Margin comments on the optimum dose of a junction termination extension

1. Beside "the extension": geometry and premises

A p⁺ region at potential 0 covers the surface y = 0 for x < 0. Below it lies an n-type drift layer with uniform donor density N, thick enough to contain the whole depletion layer. Its neutral part is at potential BV, the breakdown voltage of the parallel-plane junction, with the built-in potential counted in. The boron extension covers 0 < x < L. It is a thin p-type sheet with Q active acceptors per area. "Active" means ionised when depleted: if a fraction η of the implanted boron is active, the implanted dose is Q/η.

Further premises: y points into the crystal, the device is uniform along the edge, depleted regions contain no mobile carriers, and no electric flux leaves through the top surface. The permittivity of the semiconductor is ε, and q is the elementary charge.

2. Beside "Q = εEm/q": what Gauss's law fixes

Far inside the p⁺ region the problem is one-dimensional. The field magnitude falls linearly from Em at the junction to zero at depth W, so

Em = qNW/ε and BV = EmW/2 = qNW²/(2ε).

Eliminating W from the donor charge NW gives

Q₀ = NW = εEm/q = √(2εN·BV/q).   (1)

Q₀ is the acceptor charge that balances the donors of a planar depletion layer at BV. This is charge balance in one vertical column. It does not yet say how the field is shared between the two ends of the extension, and the optimum depends on that sharing. Q₀ therefore serves below as the unit of dose, with s = Q/Q₀.

3. Beside "optimum": the quantity to be minimised

The criterion used here is the largest lateral field at the surface, with the bias held at BV. The optimum dose makes this largest value as small as possible for a given length L. The criterion ranks doses; it does not compute the breakdown voltage of the edge.

4. Beside "fully depleted": the balance of a column

Let w(x) be the local depletion depth and U = BV − ψ the potential drop from the neutral drift layer to a point at potential ψ. The model premise is a parabolic profile in every column:

U(x,y) = qN(w − y)²/(2ε), 0 < y < w.

It makes U and its gradient vanish at the depletion edge. Poisson's equation is then imposed on the column as a whole, not at each point.

The lateral field is Eₓ = ∂U/∂x = (qN/ε)(w − y)w′, where a prime means d/dx. Integrating over depth,

∫₀ʷ εEₓ dy = qNw²w′/2 = (qN/6)(w³)′.

No flux passes the top or the depletion edge, so the change of this lateral flux with x equals the column's charge per area, q(Nw − Q). Hence

(w³)″ = 6(w − a), a = Q/N, for 0 < x < L.   (2)

Beyond the extension the same equation holds with a = 0.

5. Beside "the outer edge": the region x > L

Multiply (w³)″ = 6w by 2(w³)′ and integrate:

9w⁴w′² = 9w⁴ + constant.

The lateral flux, proportional to w²w′, vanishes where the depletion layer ends at w = 0. The constant is therefore zero and w′ = −1: the depletion edge rises to the surface along a straight line at 45°. At y = 0 the lateral field has magnitude (qN/ε)w|w′|, here qNw/ε, which falls outward from x = L.

6. Beside "the inner region": one integration and one matching condition

The same multiplication applied to (2) gives ((w³)′)² = 9w⁴ − 12aw³ + constant, or

w′² = 1 − 4a/(3w) + k/w⁴.

At x = L both w and the lateral flux are continuous, so w′ is continuous and equals −1. Writing w(L) = λW, this requires k = (4/3)a(λW)³. With v = w/W and a = sW,

w′² = p(v) = 1 − (4/3)s/v + (4/3)sλ³/v⁴.   (3)

At the main junction v = 1, since the surface there is at the p⁺ potential. Going outward, v falls from 1 to λ, and the length follows from

L/W = ∫ dv/√p(v), from v = λ to v = 1.   (4)

7. Beside "the peak": why it sits at one of the two ends

The lateral surface field is Em·v√p. Its square is proportional to

v²p = v² − (4/3)sv + (4/3)sλ³/v²,

whose second derivative with respect to v is 2 + 8sλ³/v⁴ > 0. A convex function on an interval has its maximum at an end. The two candidates are

main junction: E₁ = Em√(1 − (4/3)s(1 − λ³)),
outer edge: E₂ = λEm.   (5)

8. Beside "a lower dose, a higher dose": which end wins

Keep L fixed and raise s. For v > λ the difference 1/v − λ³/v⁴ is positive. Raising s at fixed λ therefore lowers p and lengthens (4), while raising λ at fixed s raises p, narrows the range and shortens (4). To keep L, λ must rise with s. So E₂ rises.

E₁ falls. Suppose it did not. Then the increase of sλ³ would be at least as large as the increase of s. For v < 1 the factor 1/v⁴ exceeds 1/v, so p would grow throughout the interior. The range would also be narrower, and L would shrink, contrary to the assumption.

As s → 0, E₁ tends to Em while λ stays below 1, so the peak is at the main junction. At the other extreme E₁ reaches zero while E₂ is positive. There is thus one crossing, E₁ = E₂. Below it the main junction carries the peak, above it the outer edge does, and the crossing is the minimum of the larger field.

9. Beside "not fully depleted": doses past the point E₁ = 0

For still larger doses a strip next to the main junction keeps its holes and stays at the p⁺ potential. The depleted remainder starts with v = 1 and zero lateral field. Setting E₁ = 0 in (5) gives λ³ = 1 − 3/(4s), which rises with s. The peak stays at the outer edge and keeps growing.

10. Beside "the optimum dose": the result

Equating the squares in (5) gives (4/3)s(1 − λ³) = 1 − λ². Dividing both sides by 1 − λ,

Q_opt = Q₀ · 3(1 + λ)/[4(1 + λ + λ²)], Q₀ = εEm/q.   (6)

Equations (4) and (6) together fix the dose and λ for a given length. The common peak lateral field is λEm.

The derivative of (1 + λ)/(1 + λ + λ²) has the sign of −2λ − λ², so the optimum s falls as λ rises. Both changes shorten L, so a longer extension has a smaller λ and a somewhat larger optimum dose. For L → 0, λ → 1 and Q_opt → Q₀/2.

11. Beside "a long extension": the upper limit of the optimum

The integral (4) diverges when p acquires a double zero inside the range. The minimum of p lies at v³ = 4λ³ and equals 1 − s/(4^(1/3)λ). It vanishes for λ = s/4^(1/3), and then lies at v = s, that is, at Nw = Q. The extension has developed a plateau on which each column is neutral. The end fields become, for s ≤ 1,

E₁ = Em√(1 − 4s/3 + s⁴/3), E₂ = Em·s/4^(1/3).

Three doses in this limit:

s = 1/2: E₁/Em = 0.595, E₂/Em = 0.315
s = 0.667: E₁/Em = 0.420, E₂/Em = 0.420
s = 1: E₁/Em = 0, E₂/Em = 0.630

The middle line is the optimum, close to two thirds of Q₀. At the full dose Q₀ the plateau sits at the p⁺ potential: the main junction is relieved completely, and the whole voltage has to be taken up at the outer edge. For every length the optimum in this model lies between 1/2 and 0.667 of εEm/q.

The field at the main junction falls with dose while that at the outer edge rises: the plot shows E₁/Em and E₂/Em against s in the limit of a long extension, with the bias held at BV. The curves cross at s = 0.667, where the larger field has its minimum of 0.420 Em. This larger field climbs more steeply towards lower doses than towards higher ones, so in this limit a given dose error costs more as a deficit than as an excess.

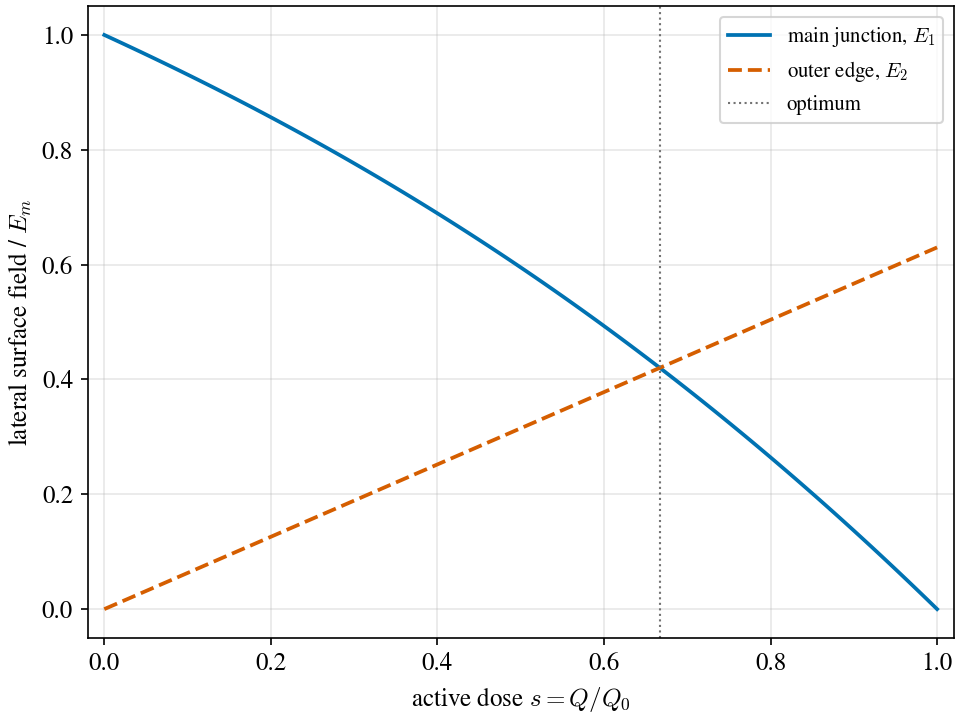

12. Beside "interface charge": when the shift is one for one

Let N_f positive elementary charges per area lie at the interface above the extension, and none beyond it. The column charge becomes q(Nw − Q + N_f). Every equation above then holds with Q replaced by Q − N_f, so the active boron dose must be

Q = Q_opt + N_f.   (7)

Negative interface charge enters with N_f < 0 and lowers the required dose. The premise about location matters. If the same charge also covers x > L, the integration in comment 5 gives w′² = 1 + 4N_f/(3Nw) instead of 1. The matching condition changes, and (7) no longer follows.

13. Beside "1200 V silicon": one worked case

Take BV = 1200 V and an assumed donor density N = 1.5 × 10¹⁴ cm⁻³. The static relative permittivity of silicon is 11.7 (300 K; compiled value, Ioffe Institute). Equation (1) and the relations above it give

W = 102 µm,
Em = 236 kV/cm,
Q₀ = 1.53 × 10¹² cm⁻².

Let the design call for a peak lateral surface field of λ = 0.45 times Em, which is 106 kV/cm. Equation (6) gives s = 0.658, hence

Q_opt = 1.00 × 10¹² cm⁻².

The integral (4) gives L/W = 1.44, so the extension must be L = 146 µm long. The depletion layer reaches a further λW = 45.8 µm beyond it, because its edge rises at 45°.

With an assumed positive interface charge of N_f = 10¹¹ cm⁻² above the extension, equation (7) raises the active boron dose to 1.10 × 10¹² cm⁻².